## Appendix: Opening and filling of V-pits

**Premises.** A V-pit in a c-plane layer is an inverted pyramid with a regular hexagonal opening and six equivalent facets, inclined by $\theta$ to the plane, $0<\theta<90^\circ$. The constant rates $v_c>0$ on the plane and $v_f\ge 0$ on the facets are measured along the respective surface normals. The thickness grown after time $t$ is $h=v_ct$. The apothem $a$ runs from the pit axis to the middle of an opening edge, the corner radius $R$ from the axis to a corner; initial values carry the index 0.

Let $x$ point horizontally from the axis, perpendicular to an opening edge, and $z$ upwards from the initial plane. The facet normal into the gas is $(-\sin\theta,\cos\theta)$. A facet whose upper edge starts at $x=x_0$, $z=0$ therefore obeys

$$-x\sin\theta+z\cos\theta=-x_0\sin\theta+v_ft .$$

The model describes p-GaN overgrowth at 1000 °C in hydrogen, with assumed values $\theta=$ 62°, $v_c=$ 0.15 nm/s and $v_f=$ 0.12 nm/s. The given initial distance between opposite corners is $2R_0=$ 120 nm.

### Wrong attempt

**This attempt is wrong.** Half the given distance is inserted as the position of the edge:

$$x_0=R_0 .$$

Setting $x=0$ and $z=h=v_ct$ gives the thickness at which the pit closes,

$$H_{\text{wrong}}=\frac{R_0v_c\sin\theta}{v_f-v_c\cos\theta},$$

or 160 nm.

### Symptom

At $t=0$ the attempt puts the apex at depth $R_0\tan\theta$. The edge between two neighbouring corners, however, has its midpoint at distance $\sqrt3R_0/2$ from the axis. A plane through this edge and that apex has the slope

$$\frac{R_0\tan\theta}{\sqrt3R_0/2}=\frac{2}{\sqrt3}\tan\theta .$$

Its inclination is 65.3°, in contradiction to the premise of 62°.

### Faulty line

The faulty line is $x_0=R_0$. The coordinate $x$ is perpendicular to the edge, so $x_0$ is the apothem:

$$x_0=a_0=\frac{\sqrt3}{2}R_0 .$$

### Mended derivation

At the current surface, $z=v_ct$ and $x=a$. The facet equation gives

$$a=a_0+\frac{v_c\cos\theta-v_f}{\sin\theta}\,t .$$

With $t=h/v_c$,

$$\frac{da}{dh}=\frac{1}{\tan\theta}\left(1-\frac{v_f}{v_c\cos\theta}\right).$$

While the pit is open, it

- widens for $v_f<v_c\cos\theta$,
- keeps its width for $v_f=v_c\cos\theta$,
- fills for $v_f>v_c\cos\theta$.

Since $R=2a/\sqrt3$, the corner radius changes at $dR/dh=(2/\sqrt3)\,da/dh$. Its sign is the same, so the slip leaves the criterion intact and alters the filling thickness. In the filling case, $a=0$ yields

$$H=\frac{a_0v_c\sin\theta}{v_f-v_c\cos\theta}
=\frac{\sqrt3}{2}\,\frac{R_0v_c\sin\theta}{v_f-v_c\cos\theta}.$$

Integrating $da/dh$ from $a_0$ gives the apothem as a function of the grown thickness, plotted here for three facet rates with $\theta=$ 62°, $v_c=$ 0.15 nm/s and $a_0=$ 52.0 nm held fixed. The opening widens below $v_f=v_c\cos\theta$, keeps its width at this rate and shrinks above it. For the model's $v_f=$ 0.12 nm/s it closes at $H=$ 139 nm.

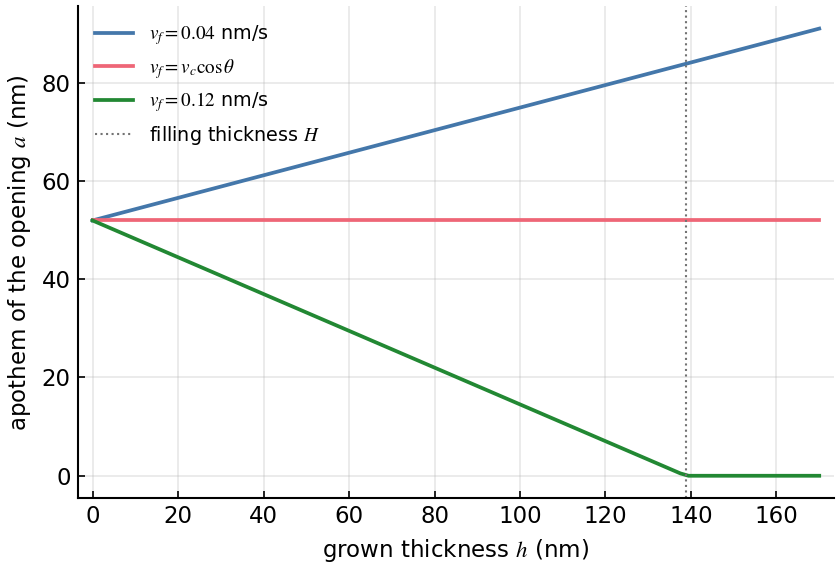

### Size of the error

In the model, $v_c\cos\theta=$ 0.0704 nm/s is smaller than $v_f$, so the pit fills.

| Quantity | Mended | Wrong |
|---|---:|---:|
| Initial edge position $x_0$ (nm) | 52.0 | 60 |
| Filling thickness (nm) | 139 | 160 |

The slip overstates the filling thickness by 21.5 nm, a relative error of $2/\sqrt3-1$, or 15.5 %. At the assumed plane rate this corresponds to 143 s of growth after the pit has closed.